# Critical charges of square-root Hamiltonians

## 1. Premises and conventions

Hartree atomic units are used, so the speed of light is $c=1/\alpha$, with $\alpha$ the fine-structure constant. One electron moves in the field of a fixed point nucleus of charge $Z>0$. The coupling is $a=Z\alpha=Z/c$. The momentum is $\mathbf p$, its modulus $p$ and its direction $\hat{\mathbf p}$. Energies include the rest energy $c^2$.

The free-particle energy and its two bounds are

$$E_p=\sqrt{c^4+c^2p^2},\qquad cp\le E_p\le cp+c^2. \tag{1}$$

Both bounds follow by squaring. Functions of $\mathbf p$ act by multiplication in momentum space.

Three Hamiltonians are treated. The first is the spin-free square-root operator

$$H_S=E_p-\frac Zr. \tag{2}$$

The second is the Dirac operator, written in $2\times2$ blocks with the Pauli matrices $\boldsymbol\sigma$:

$$H_D=\begin{pmatrix}c^2&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&-c^2\end{pmatrix}-\frac Zr. \tag{3}$$

The third is the first-order Douglas–Kroll–Hess (DKH1) operator $H_1$, built from $H_D$ in Section 7.

The bracket $\langle O\rangle=\langle\phi|O|\phi\rangle$ is not divided by the norm $\langle1\rangle$. A trial function $\phi\ne0$ is admitted if $\langle1\rangle$ and $\langle p\rangle$ are finite. An operator $H$ is *bounded below* if $\langle H\rangle/\langle1\rangle$ has a finite lower bound over all admitted functions. The *critical coupling* is the largest $a$ for which this holds.

The Fourier transform is unitary, with kernel $(2\pi)^{-3/2}e^{-i\mathbf p\cdot\mathbf r}$.

## 2. The Coulomb operator in momentum space

**Transform of a power.** For $0<s<3$, write the power as a superposition of Gaussians:

$$r^{-s}=\frac1{\Gamma(s/2)}\int_0^\infty\lambda^{s/2-1}e^{-\lambda r^2}\,d\lambda .$$

Each Gaussian transforms into $(2\lambda)^{-3/2}e^{-p^2/4\lambda}$. With $p^2/4\lambda$ as the new variable, the $\lambda$ integral is a gamma function. In the sense of distributions,

$$r^{-s}\ \longmapsto\ \Lambda(s)\,p^{s-3},\qquad \Lambda(s)=2^{3/2-s}\,\frac{\Gamma\big((3-s)/2\big)}{\Gamma(s/2)}. \tag{4}$$

For $s=1$ this gives $\Lambda(1)=\sqrt{2/\pi}$. The convolution theorem supplies a further factor $(2\pi)^{-3/2}$, so

$$(r^{-1}\phi)(\mathbf p)=\frac1{2\pi^2}\int\frac{\phi(\mathbf q)}{|\mathbf p-\mathbf q|^2}\,d^3q. \tag{5}$$

**Partial waves.** Put $\phi=f(p)\,Y_{lm}(\hat{\mathbf p})$ with a normalised spherical harmonic. With $\mu=\hat{\mathbf p}\cdot\hat{\mathbf q}$,

$$|\mathbf p-\mathbf q|^2=2pq\,(z-\mu),\qquad z=\frac12\Big(\frac pq+\frac qp\Big)\ge1 .$$

By the Funk–Hecke theorem, the angular integral of a kernel $F(\mu)$ multiplies $Y_{lm}$ by $2\pi\int_{-1}^1F(\mu)P_l(\mu)\,d\mu$. Neumann's integral defines the Legendre function of the second kind for $z>1$:

$$Q_l(z)=\frac12\int_{-1}^1\frac{P_l(\mu)}{z-\mu}\,d\mu .$$

The angular integral of $|\mathbf p-\mathbf q|^{-2}$ therefore gives the factor $2\pi Q_l(z)/(pq)$. Inserted in (5), it gives the radial operator

$$(r^{-1}f)_l(p)=\frac1{\pi p}\int_0^\infty Q_l(z)\,f(q)\,q\,dq. \tag{6}$$

The operators $1/r$, $p$ and $E_p$ conserve $l$ and $m$. Their expectation values are sums over channels, and each channel can be bounded separately.

## 3. Logarithmic momentum

Substitute

$$p=c\,e^x,\qquad q=c\,e^y,\qquad u(x)=p^2f(p).$$

Then $dp=p\,dx$ and $z=\cosh(x-y)$. Define the even kernel and the convolution

$$k_l(x)=\frac1\pi Q_l(\cosh x),\qquad (k_l*u)(x)=\int_{-\infty}^\infty k_l(x-y)\,u(y)\,dy .$$

Since $f(q)\,q\,dq=u(y)\,dy$, equation (6) becomes

$$p\,(r^{-1}f)_l=k_l*u. \tag{7}$$

The radial measure is $p^2dp=p^3dx$, so

$$\langle1\rangle=\int\frac{|u|^2}{p}\,dx,\qquad \langle p\rangle=\int|u|^2dx,\qquad \langle r^{-1}\rangle=\int\bar u\,(k_l*u)\,dx. \tag{8}$$

The bar on $u$ denotes the complex conjugate. A shift of $u$ to the right by $X$ leaves $\langle p\rangle$ and $\langle r^{-1}\rangle$ unchanged and multiplies $\langle1\rangle$ by $e^{-X}$. The massless energy $\langle cp-Z/r\rangle/\langle1\rangle$ is therefore multiplied by $e^X$, whatever its sign. One trial function with negative massless energy makes that operator unbounded below.

**Order of the kernels.** Heine's integral reads

$$Q_l(z)=\int_0^\infty\big(z+\sqrt{z^2-1}\,\cosh\theta\big)^{-l-1}d\theta,\qquad z>1 .$$

The base exceeds 1, so the integrand is positive and decreases with $l$. Hence

$$k_0(x)>k_1(x)>k_2(x)>\dots>0\qquad(x\ne0). \tag{9}$$

**The two lowest kernels.** Neumann's integral gives $Q_0=\frac12\ln\frac{z+1}{z-1}$ and $Q_1=zQ_0-1$. For $z=\cosh x$ and $x>0$, expand the logarithm in powers of $e^{-x}$:

$$Q_0=\ln\frac{1+e^{-x}}{1-e^{-x}}=2\sum_{n=0}^\infty\frac{e^{-(2n+1)x}}{2n+1}. \tag{10}$$

Multiplication by $\cosh x$ turns each term into $(e^{-2nx}+e^{-(2n+2)x})/(2n+1)$. The constant term is 1 and cancels in $Q_1$. Collecting the other terms,

$$Q_1=\sum_{n=1}^\infty\Big(\frac1{2n-1}+\frac1{2n+1}\Big)e^{-2nx}=\sum_{n=1}^\infty\frac{4n}{4n^2-1}\,e^{-2nx}. \tag{11}$$

By (10), $k_0$ has an integrable logarithmic singularity at $x=0$ and decays as $e^{-|x|}$. By (9), it dominates all the other kernels.

## 4. Mellin symbols

An exponential in $x$ is a power of $p$. The convolution reproduces it up to a factor:

$$k_l*e^{-tx}=M_l(t)\,e^{-tx},\qquad M_l(t)=2\int_0^\infty k_l(x)\cosh(tx)\,dx. \tag{12}$$

The factor $M_l$ is the Mellin symbol of the channel. The integral converges for real $t$ with $|t|<1$. The series (10) and (11) have positive terms, so they may be integrated term by term, using

$$\int_0^\infty e^{-bx}\cosh(tx)\,dx=\frac b{b^2-t^2},\qquad b>|t| .$$

**Channel $l=0$.** With $b=2n+1$ and the partial-fraction series of the tangent,

$$M_0(t)=\frac4\pi\sum_{n=0}^\infty\frac1{(2n+1)^2-t^2}=\frac{\tan(\pi t/2)}t. \tag{13}$$

**Channel $l=1$.** With $b=2n$,

$$M_1(t)=\frac4\pi\sum_{n=1}^\infty\frac{4n^2}{(4n^2-1)(4n^2-t^2)} .$$

Split the summand:

$$\frac{4n^2}{(4n^2-1)(4n^2-t^2)}=\frac1{1-t^2}\Big[\frac1{4n^2-1}-\frac{t^2}{4n^2-t^2}\Big].$$

The first sum telescopes to $\frac12$. The second follows from the partial-fraction series of the cotangent:

$$\sum_{n=1}^\infty\frac{t^2}{4n^2-t^2}=\frac12-\frac{\pi t}4\cot\frac{\pi t}2 .$$

The halves cancel, leaving

$$M_1(t)=\frac{t\cot(\pi t/2)}{1-t^2}. \tag{14}$$

**Consequences.** The product of (13) and (14) is

$$M_0(t)\,M_1(t)=\frac1{1-t^2}. \tag{15}$$

The values at $t=0$ are the areas under the kernels, $K_l=M_l(0)=\int k_l\,dx$. The limits of (13) and (14) give

$$K_0=\frac\pi2,\qquad K_1=\frac2\pi. \tag{16}$$

By (9), $M_0>M_1>M_2>\dots>0$ at each $t$. Since $k_l>0$ and $\cosh(tx)$ grows with $t$, each $M_l$ increases strictly on $0\le t<1$. As $t\to1$, $M_0$ diverges and $M_1$ tends to $\pi/4$.

## 5. The sharp bound on the Coulomb energy

**Upper bound.** In (8), use $k_l>0$ and

$$|u(x)|\,|u(y)|\le\tfrac12|u(x)|^2+\tfrac12|u(y)|^2 .$$

In each of the two terms one integration runs over the kernel alone and gives $K_l$. Thus, in channel $l$,

$$\int\bar u\,(k_l*u)\,dx\le K_l\int|u|^2dx. \tag{17}$$

**Sharpness.** Take the box function

$$u_{L,X}(x)=L^{-1/2}\quad\text{for }X\le x\le X+L, \tag{18}$$

and zero elsewhere. It has $\langle p\rangle=1$. On its support $p\ge ce^X$, so $\langle1\rangle\le e^{-X}/c$. Two copies of the box displaced by $\xi$ overlap over a length $L-|\xi|$. Hence its Coulomb integral is independent of $X$ and equals

$$J_l(L)=\int_{-L}^Lk_l(\xi)\Big(1-\frac{|\xi|}L\Big)\,d\xi\ \longrightarrow\ K_l\qquad(L\to\infty). \tag{19}$$

The limit follows by monotone convergence. No constant smaller than $K_l$ can stand in (17).

**Sum over channels.** The largest of the constants is $K_0$. Summing (17) over $l$ and $m$ gives Kato's inequality, with its best constant:

$$\langle r^{-1}\rangle\le\frac\pi2\,\langle p\rangle. \tag{20}$$

## 6. Critical charge of the spin-free operator

**Case $a\le2/\pi$.** The lower bound in (1), together with (20) and $Z=ac$, gives

$$\langle H_S\rangle\ge c\,\Big(1-\frac{\pi a}2\Big)\langle p\rangle\ge0 .$$

The operator is bounded below, the end point $a=2/\pi$ included.

**Case $a>2/\pi$.** By (19) there is an $L$ with $\delta=aJ_0(L)-1>0$. Take the s wave (18) with this $L$. The upper bound in (1) gives

$$\langle H_S\rangle\le c^2\langle1\rangle+c-ZJ_0(L)=c^2\langle1\rangle-c\,\delta .$$

Divide by $\langle1\rangle$ and use $1/\langle1\rangle\ge ce^X$:

$$\frac{\langle H_S\rangle}{\langle1\rangle}\le c^2\big(1-\delta\,e^X\big)\ \longrightarrow\ -\infty\qquad(X\to\infty).$$

**Result.** $H_S$ is bounded below if and only if

$$Z\alpha\le a_S=\frac2\pi. \tag{21}$$

Numerically, $a_S$ = 0.6366 and the critical charge is $a_S/\alpha$ = 87.24. The largest integer charge allowed is 87. The mass does not enter the threshold: by (1), it shifts $\langle H_S\rangle/\langle1\rangle$ from the massless value by at most $c^2$.

## 7. The DKH1 operator

Define two non-negative functions of $p$:

$$A=\sqrt{\frac12+\frac{c^2}{2E_p}},\qquad B=\sqrt{\frac12-\frac{c^2}{2E_p}}. \tag{22}$$

They satisfy $A^2+B^2=1$ and $A\ge B$. The function $B$ increases with $p$, and both tend to $1/\sqrt2$ as $p\to\infty$. From $E_p^2-c^4=c^2p^2$,

$$\frac BA=\frac{cp}{E_p+c^2}=\frac{E_p-c^2}{cp}.$$

These two forms are equivalent to

$$c^2A+cp\,B=E_pA,\qquad cp\,A-c^2B=E_pB .$$

Write $\Sigma=\boldsymbol\sigma\cdot\hat{\mathbf p}$, which is Hermitian with $\Sigma^2=1$. The free-particle Foldy–Wouthuysen transformation is the unitary matrix

$$U=\begin{pmatrix}A&B\Sigma\\-B\Sigma&A\end{pmatrix}.$$

For a two-component function $\phi$, put

$$\psi=U^\dagger\begin{pmatrix}\phi\\0\end{pmatrix}=\begin{pmatrix}A\phi\\B\Sigma\phi\end{pmatrix}. \tag{23}$$

This $\psi$ has the same norm as $\phi$. By the two relations between $A$ and $B$, the free part of (3) acts on it as multiplication by $+E_p$.

The DKH1 operator is defined as the upper-left block of $UH_DU^\dagger$. Equivalently, $\langle\phi|H_1|\phi\rangle=\langle\psi|H_D|\psi\rangle$, which is the Dirac energy restricted to free states of positive energy. The potential does not mix the upper and lower components of $\psi$, so

$$H_1=E_p-Z\Big(A\,\frac1r\,A+B\,\Sigma\,\frac1r\,\Sigma\,B\Big). \tag{24}$$

**Channels.** Put $\phi=f(p)\,\Omega_{jlm}(\hat{\mathbf p})$ with a normalised spinor harmonic, $l=j\pm\frac12$. The operator $\Sigma$ is a rotational scalar of odd parity. It conserves $j$ and $m$ and exchanges the two values of $l$:

$$\Sigma\,\Omega_{jlm}=-\Omega_{jl'm},\qquad l'=2j-l .$$

The sign is a phase convention and drops out, because $\Sigma$ occurs twice in (24). The first Coulomb term in (24) thus acts in channel $l$ and the second in channel $l'$. With (8),

$$\langle H_1\rangle=\langle E_p\rangle-Z\,W,$$

$$W=\int A\bar u\,\big(k_l*Au\big)\,dx+\int B\bar u\,\big(k_{l'}*Bu\big)\,dx. \tag{25}$$

For $j=\frac12$ the pair $(l,l')$ is $(0,1)$ or $(1,0)$. In the massless limit $A^2=B^2=\frac12$, and the kernel of $W$ is then the mean $\frac12(k_0+k_1)$. Define

$$\bar K=\frac{K_0+K_1}2=\frac12\Big(\frac\pi2+\frac2\pi\Big),\qquad \Delta=\frac{K_0-K_1}2=\frac12\Big(\frac\pi2-\frac2\pi\Big).$$

## 8. Critical charge of the DKH1 operator

**Case $a\bar K\le1$.** Apply (17) to $Au$ in channel $l$ and to $Bu$ in channel $l'$:

$$W\le\int\big(K_lA^2+K_{l'}B^2\big)\,|u|^2\,dx .$$

Since $A\ge B$, the bracket is largest when the larger constant multiplies $A^2$. That constant is $K_{j-1/2}\le K_0$, and the other is $K_{j+1/2}\le K_1$. In every channel, by (22),

$$K_lA^2+K_{l'}B^2\le K_0A^2+K_1B^2=\bar K+\Delta\,\frac{c^2}{E_p}.$$

By (8), an integral of $|u|^2$ times a function of $p$ is the expectation value of $p$ times that function. Summing over channels,

$$\langle H_1\rangle\ge\Big\langle E_p-a\bar K\,cp-a\Delta\,c^2\,\frac{cp}{E_p}\Big\rangle .$$

For $a\bar K\le1$, (1) makes $E_p-a\bar K\,cp$ non-negative. It also gives $cp/E_p\le1$. Therefore

$$\langle H_1\rangle\ge-a\,\Delta\,c^2\,\langle1\rangle. \tag{26}$$

The operator is bounded below, the end point $a\bar K=1$ included.

**Case $a\bar K>1$.** Take the box function (18) in the channel $j=\frac12$, $l=0$. Let $B_X$ be the value of $B$ at $x=X$. On the support of the box, $A\ge B\ge B_X$. The kernels and the box function are non-negative, so (25) gives

$$W\ge B_X^2\,\big[J_0(L)+J_1(L)\big].$$

By (19), $L$ can be fixed so that $\frac12a\,(J_0+J_1)>1$. As $X\to\infty$, $B_X^2\to\frac12$. Hence there is a $\delta>0$ with $aW\ge1+\delta$ for all sufficiently large $X$. The upper bound in (1) and $1/\langle1\rangle\ge ce^X$ give, as in Section 6,

$$\frac{\langle H_1\rangle}{\langle1\rangle}\le c^2\big(1-\delta\,e^X\big)\ \longrightarrow\ -\infty .$$

**Result.** $H_1$ is bounded below if and only if

$$Z\alpha\le a_1=\frac1{\bar K}=\frac2{\pi/2+2/\pi}. \tag{27}$$

Numerically, $a_1$ = 0.9060 and the critical charge is $a_1/\alpha$ = 124.16. The largest integer charge allowed is 124. The threshold lies above (21) because, at large momentum, half the weight of the s wave passes to the $l=1$ kernel, whose area is smaller.

## 9. The exponent at the nucleus

**Additional premise.** Consider an s-wave eigenfunction ($l=0$, and $j=\frac12$ where there is spin) with finite eigenvalue $\varepsilon$. Assume that it has a power-law tail: for some $t$ with $0<t<1$,

$$e^{tx}u(x)\ \text{is bounded},\qquad e^{tx}u(x)\to C\ne0\quad(x\to\infty). \tag{28}$$

The condition $t>0$ makes $\langle p\rangle$ finite, and $t<1$ makes $M_0(t)$ finite. The tail is $f\propto p^{-2-t}$. By (4), it is the transform of the singularity

$$r^{-s},\qquad s=1-t .$$

This relation defines the exponent $s$.

**Tail of a convolution.** Write

$$e^{tx}(k_l*u)(x)=\int k_l(\xi)\,e^{t\xi}\,\Big[e^{t(x-\xi)}u(x-\xi)\Big]\,d\xi .$$

The square bracket is bounded and tends to $C$ at each fixed $\xi$. The factor $k_l(\xi)e^{t\xi}$ is integrable, with integral $M_l(t)$. By dominated convergence,

$$e^{tx}(k_l*u)(x)\to C\,M_l(t). \tag{29}$$

**Spin-free operator.** Multiply the radial equation of $H_S$ by $p$ and use (7):

$$\frac{E_p-\varepsilon}p\,u=Z\,(k_0*u).$$

Multiply by $e^{tx}$ and let $x\to\infty$. The factor on the left tends to $c$, so the eigenvalue and the mass drop out. By (29), $cC=ZCM_0(t)$, or

$$a\,M_0(t)=1. \tag{30}$$

Insert $t=1-s$ in (13) and use $\tan(\pi t/2)=\cot(\pi s/2)$:

$$Z\alpha=T(s),\qquad T(s)=(1-s)\tan\frac{\pi s}2. \tag{31}$$

**The same relation in position space.** By (4), multiplication by $p$ maps $r^{-s}$ to $r^{-s-1}$ times

$$\frac{\Lambda(s)}{\Lambda(s+1)}=\frac{2\,\Gamma\big(\frac{3-s}2\big)\,\Gamma\big(\frac{1+s}2\big)}{\Gamma\big(\frac s2\big)\,\Gamma\big(1-\frac s2\big)}=T(s).$$

The last step uses $\Gamma(\frac{3-s}2)=\frac{1-s}2\,\Gamma(\frac{1-s}2)$ and the reflection formula in numerator and denominator. Hence

$$\Big(cp-\frac Zr\Big)r^{-s}=c\,\big[T(s)-a\big]\,r^{-s-1}.$$

Equation (31) is the condition that the kinetic and Coulomb terms of order $r^{-s-1}$ cancel.

**DKH1 operator.** From (24) and (7), the radial equation is

$$\frac{E_p-\varepsilon}p\,u=Z\,\big[A\,(k_0*Au)+B\,(k_1*Bu)\big].$$

Both $Au$ and $Bu$ satisfy (28), with $C/\sqrt2$ in place of $C$. The outer factors $A$ and $B$ supply another $1/\sqrt2$. By (29),

$$a\,\frac{M_0(t)+M_1(t)}2=1. \tag{32}$$

By (15), $M_0=1/T(s)$ implies $M_1=T(s)/[s(2-s)]$. Therefore

$$Z\alpha=2\,\Big[\frac1{T(s)}+\frac{T(s)}{s(2-s)}\Big]^{-1}. \tag{33}$$

**Dirac operator.** Write the upper component as $g(p)\,\Omega$ and the lower as $h(p)\,\Sigma\Omega$, where $\Omega$ is a spinor harmonic with $j=\frac12$, $l=0$. Put $u_g=p^2g$ and $u_h=p^2h$. Equations (3) and (7) give

$$\frac{c^2-\varepsilon}p\,u_g+c\,u_h=Z\,(k_0*u_g),$$

$$c\,u_g-\frac{c^2+\varepsilon}p\,u_h=Z\,(k_1*u_h).$$

Assume (28) for both components, with a common $t$ and limits $C_g$ and $C_h$. The terms in $1/p$ vanish in the limit, and (29) leaves

$$C_h=a\,M_0(t)\,C_g,\qquad C_g=a\,M_1(t)\,C_h .$$

Elimination of the amplitudes gives

$$a\,\sqrt{M_0(t)\,M_1(t)}=1. \tag{34}$$

By (15) this reads $a^2=1-t^2$. For $a<1$, therefore,

$$t=\gamma=\sqrt{1-(Z\alpha)^2},\qquad s_D=1-\gamma. \tag{35}$$

The amplitude ratio is $C_h/C_g=\sqrt{M_0/M_1}>1$. In the DKH1 spinor (23), the corresponding ratio is fixed at $\lim B/A=1$.

## 10. Comparison of the three exponents

Conditions (30), (32) and (34) share the form $a\,G(t)=1$.

| Operator | $G(t)$ | $G(0)$ | Coupling at which $s\to1$ |
|---|---|---|---|
| $H_S$ | $M_0$ | $\pi/2$ | $a_S$ |
| $H_1$ | arithmetic mean of $M_0$ and $M_1$ | $\bar K$ | $a_1$ |
| $H_D$ | geometric mean of $M_0$ and $M_1$ | $1$ | $1$ |

**Existence of the root.** Each $G$ is continuous, increases strictly on $0\le t<1$ and diverges as $t\to1$. For $0<a<1/G(0)$ there is thus a single root in $0<t<1$. The exponent $s$ rises from 0 to 1 as $a$ rises from 0 to $1/G(0)$.

For $H_S$ and $H_1$, the upper end is the critical coupling of (21) or (27). There $t=0$, and a tail $u\to C$ makes $\langle p\rangle$ diverge by (8). The box function (18) is a finite piece of this tail.

For $H_D$, the value $a=1$ marks the end of the root, and it is no threshold of boundedness. The free part of (3) acts as $-E_p$ on the spinors $(-B\Sigma\phi,\,A\phi)$, and the potential is negative. So $H_D$ is unbounded below at every $Z$.

**Order.** Since $M_0>M_1>0$, the inequality of the arithmetic and geometric means gives

$$M_0>\frac{M_0+M_1}2>\sqrt{M_0M_1}.$$

A larger increasing function reaches the value $1/a$ at a smaller $t$, and hence at a larger $s$. Call the roots of (31) and (33) $s_S$ and $s_1$. For $0<a<2/\pi$,

$$s_S>s_1>1-\gamma. \tag{36}$$

Both square-root operators give a stronger singularity than the Dirac operator.

As the exponent $s$ runs from 0 to 1, the couplings $Z\alpha$ plotted from (31), (33) and (35) rise and level off at $a_S$ = 0.6366 for $H_S$, at $a_1$ = 0.9060 for $H_1$ and at 1 for $H_D$. A horizontal line below $a_S$, such as that of mercury ($Z$ = 80), meets the Dirac curve first, then the DKH1 curve and last the spin-free curve, in agreement with (36).

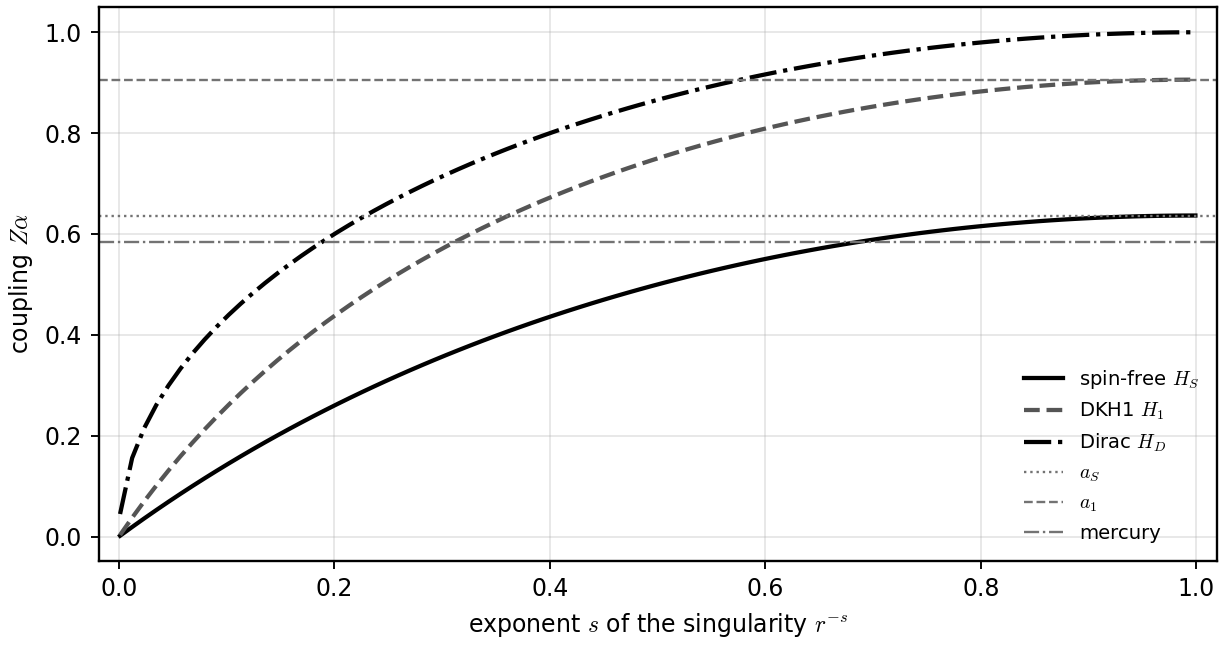

**Weak coupling.** As $s\to0$, $T(s)=\pi s/2+O(s^2)$ and $M_1\to\pi/4$. Inverting (31) and (33), and expanding (35),

$$s_S=\frac{2a}\pi+O(a^2),\qquad s_1=\frac a\pi+O(a^2),\qquad 1-\gamma=\frac{a^2}2+O(a^4).$$

The two square-root exponents are of first order in $Z\alpha$, and the Dirac exponent is of second order.

**Range of validity.** The thresholds (21) and (27) hold for one electron and a fixed point nucleus, with the trial functions admitted in Section 1. The exponents hold under the further premise (28).

## 11. Illustration: mercury

Take one electron bound to a point nucleus with $Z$ = 80. With $1/\alpha$ = 137.036, the coupling is $a$ = 0.5838. The ratios to the critical couplings are $a/a_S$ = 0.917 and $a/a_1$ = 0.644. Both are below 1, so $H_S$ and $H_1$ are bounded below and each has a single exponent.

- **Spin-free operator.** The root of (31) is $s_S$ = 0.6850. At this root $M_0=1/a$ = 1.713.
- **DKH1 operator.** The root of (33) is $s_1$ = 0.3113. At this root $M_0$ = 2.729 and $M_1$ = 0.6971, whose arithmetic mean is $1/a$.
- **Dirac operator.** Equation (35) gives $\gamma$ = 0.8119 and $1-\gamma$ = 0.1881. Here $M_0$ = 4.047 and $M_1$ = 0.7251, whose geometric mean is $1/a$. The amplitude ratio $C_h/C_g$ is 2.36, against 1 for DKH1.

The leading term of the density is proportional to $r^{-2s}$. It grows by the factor $10^{2s}$ when $r$ is divided by ten.

| Operator | $t$ | $s$ | $s/(1-\gamma)$ | $10^{2s}$ |
|---|---|---|---|---|
| $H_S$ | 0.315 | 0.685 | 3.64 | 23.4 |
| $H_1$ | 0.689 | 0.311 | 1.66 | 4.19 |
| $H_D$ | 0.812 | 0.188 | 1 | 2.38 |

The exponents follow the order (36). For mercury, the spin-free exponent exceeds the Dirac value $1-\gamma$ by 0.497, and the DKH1 exponent exceeds it by 0.123.